# Hole scattering in the cubic response of an insulator

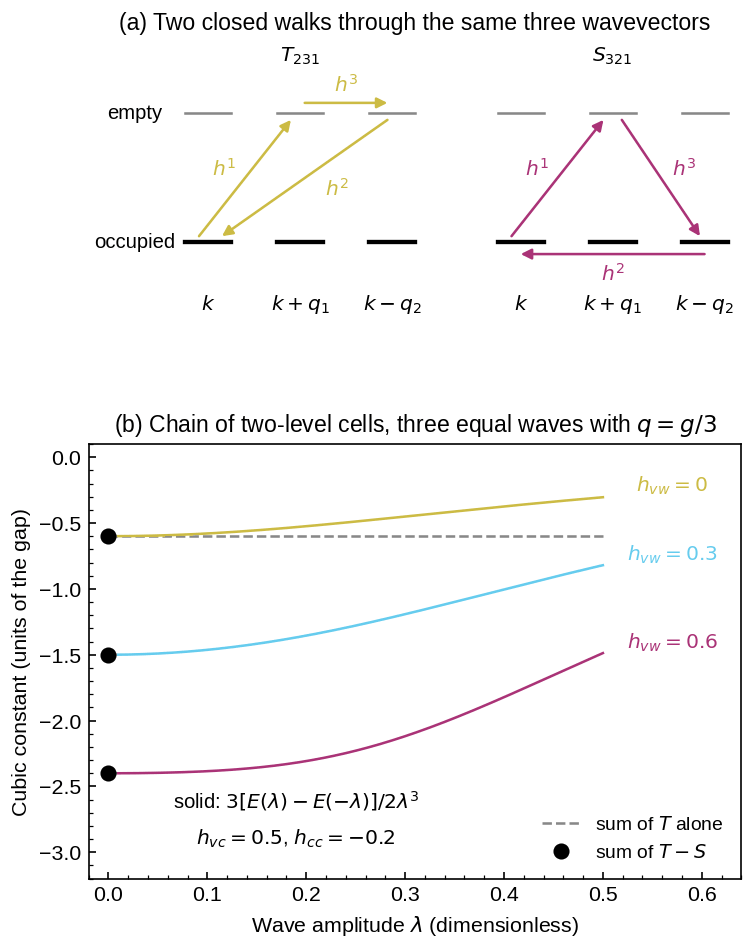

**Figure 1. Electron and hole contributions to a cubic constant.** (a) One of the six electron terms $T$ and one of the six hole terms $S$. Arrows show the action of the perturbations $h^1$, $h^2$ and $h^3$ (superscripts are labels, not powers), which carry wavevectors $q_1$, $q_2$ and $q_3$ adding to a reciprocal lattice vector. (b) Cubic constant of a model chain of uncoupled two-level cells, each with two non-interacting electrons in its lower level. The three waves are identical, with $q=g/3$, where $g$ is the shortest reciprocal lattice vector. The matrix elements of the perturbation are $h_{vc}$ between occupied and empty states, $h_{cc}$ among empty states and $h_{vw}$ among occupied states, in units of the gap. Solid curves: exact energy per cell $E$ at finite amplitude $\lambda$. Dots: third-order perturbation theory. Colours in (b) distinguish values of $h_{vw}$.

The cubic part of a crystal's energy lets one phonon decay into two. Its electronic contribution contains closed walks of three steps, one for each displacement wave (Fig. 1a). In both walks drawn, $h^1$ first lifts an electron across the gap. On the left, the next step runs along the upper levels: the excited electron is scattered before it returns. On the right, the horizontal arrow lies at the bottom, so it is the hole that is scattered, and this walk enters with the opposite sign. Each walk thus crosses the gap twice and takes one horizontal step. In the model chain the three waves are identical, so the two crossings give every walk the same factor, $h_{vc}^2/(\text{gap})^2$, and the horizontal step supplies either $h_{cc}$ or $h_{vw}$. Six walks of each kind and two spins therefore give

$$\Phi=\sum(T-S)=\frac{12\,h_{vc}^2\,(h_{cc}-h_{vw})}{(\text{gap})^2}.$$

The electron walks alone give $12\times0.25\times(-0.2)=-0.6$, the dashed line in Fig. 1b, whatever the value of $h_{vw}$. The vertical distance from this line down to each dot is thus the hole contribution. It grows by equal steps, and dividing one step by the change of 0.3 in $h_{vw}$ gives a slope of $-3$, as expected from $-12h_{vc}^2$. For the lowest dot, the holes supply three quarters of the constant. They do so although the wave produces no net first-order shift of the occupied levels: in three successive cells these shifts are $2\lambda h_{vw}$, $-\lambda h_{vw}$ and $-\lambda h_{vw}$, which add to zero. The cubes of 2, $-1$ and $-1$ add to 6, so a third-order effect survives the average.

The solid curves test this result without perturbation theory, since they use the exact lower level of each cell. Each runs into its dot as $\lambda\to0$, and does so with zero slope, because the plotted ratio is even in $\lambda$. The rise at larger amplitude comes from fifth and higher odd orders in the energy, and it can be large enough to imitate a different material parameter. At its right-hand end, the magenta curve has climbed to about the height of another chain's dot; read as a cubic constant, that single energy difference would suggest an $h_{vw}$ only half as large as the true one. The dots also show where the two kinds of walk would cancel. Following their slope upwards from $-0.6$, $\Phi$ reaches zero at $h_{vw}=-0.2$, which equals $h_{cc}$. The wave then shifts both levels of a cell equally, apart from their mixing. The mixing through $h_{vc}$ still pushes them apart, but by the same amount for $\lambda$ and $-\lambda$, so it leaves no cubic term. What counts in this chain is therefore how differently the wave shifts the two levels, not how far it shifts either one. In a real crystal, electron interactions, higher derivatives of the potential and the ions add further terms to the cubic force constant.